An exact-exchange energy summed over a $k$-point mesh contains an infinite term at zero momentum transfer. Suppose it is simply left out. The electron then interacts with its exchange hole through a weakened potential $v(s)$ instead of $1/s$, where $s$ is their separation. At $s=0$ the difference $v-1/s$ equals $\xi$, a constant fixed by the supercell alone.

The figure shows the consequences for a model cubic insulator with one filled band and fixed orbitals. An $N\times N\times N$ mesh corresponds to a cubic supercell $N$ cells wide. In (a), the circles mark the same hole, measured against two supercells. In (b), the diamond is the size of the change in the computed energy when the $N=4$ mesh is shifted by half a step.

1. Near the centre of (a), the map falls below 100% in proportion to $s^2$. Use the 99% contour to estimate by what fraction the hole's finite size reduces the leading error $|\xi|$ at $N=2$ and $N=8$. Test both estimates against (b).
2. You want an error below 1% of the exchange energy $|E_x|$. How many $k$-points does this take if you do nothing, and how many if you subtract $|\xi|$ from the computed energy?
3. At $N=4$, is it worth shifting the mesh by half a step?

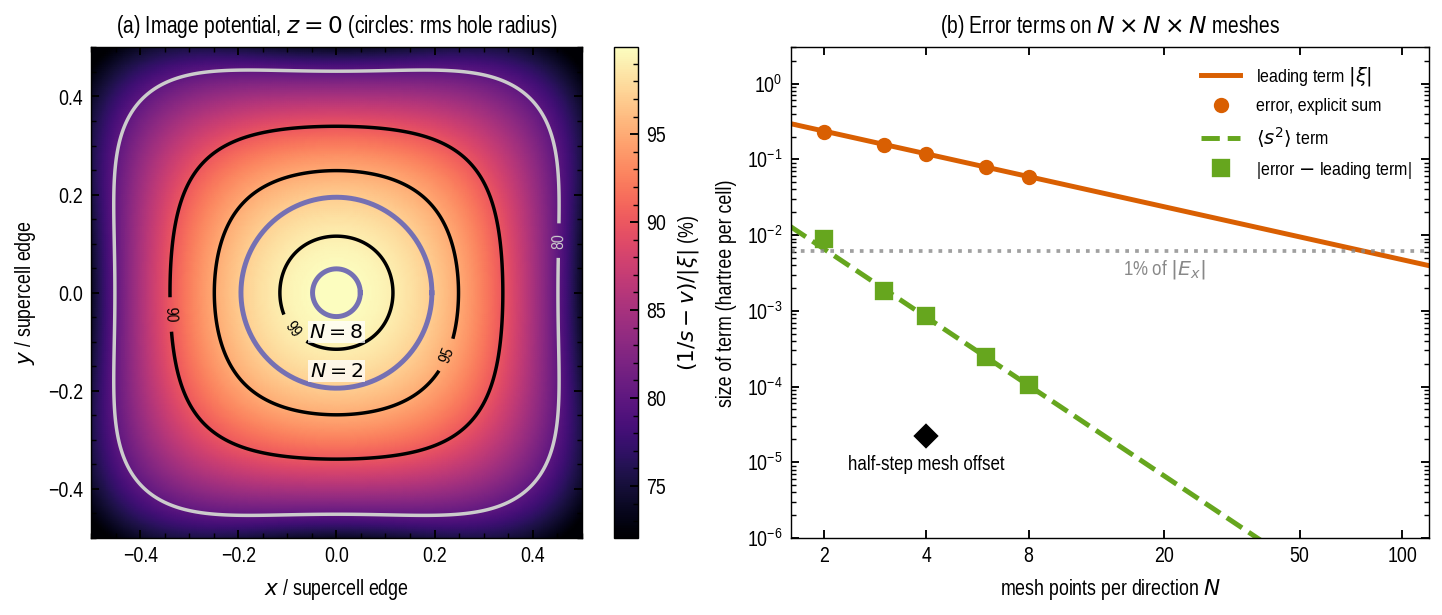

**Solution**

**1.** The average of a quadratic function over the hole is its value at the rms radius, so each circle can be compared directly with the 99% contour. That contour has a radius of about 0.115, and the circles have radii of about 0.195 and 0.049. The reductions are

$$1\%\times\left(\frac{0.195}{0.115}\right)^2\approx2.9\%,\qquad 1\%\times\left(\frac{0.049}{0.115}\right)^2\approx0.18\%.$$

In (b), the same fractions are the green squares divided by the orange line. At $N=8$ this gives $1.0\times10^{-4}/0.059\approx0.17\%$, in agreement. At $N=2$ it gives $0.009/0.24\approx4\%$. Here the quadratic estimate is too crude, as the position of the first square relative to the dashed line also shows. Higher powers of $s$ and the overlap between repeated copies of the density matrix both enter on so small a mesh; the figure can't separate them.

**2.** Follow the orange line to the dotted one: they meet near $N=80$, so doing nothing costs about $80^3\approx5\times10^5$ points. After subtraction, only the green squares count. The first one below the dotted line is at $N=3$, which means 27 points. The saving is a factor of about $2\times10^4$, and it needs no knowledge of the orbitals, only the shape and volume of the supercell.

**3.** No. The diamond shows that the shift moves the energy by only about $2\times10^{-5}$ hartree. The error to be removed is the orange point above it, so the shift alters that error by just

$$\frac{2\times10^{-5}}{0.12}\approx0.02\%.$$

Even compared with the green square, the change is only about 2.5%. The shift leaves the momentum differences between mesh points unchanged, so the omitted term is still missing.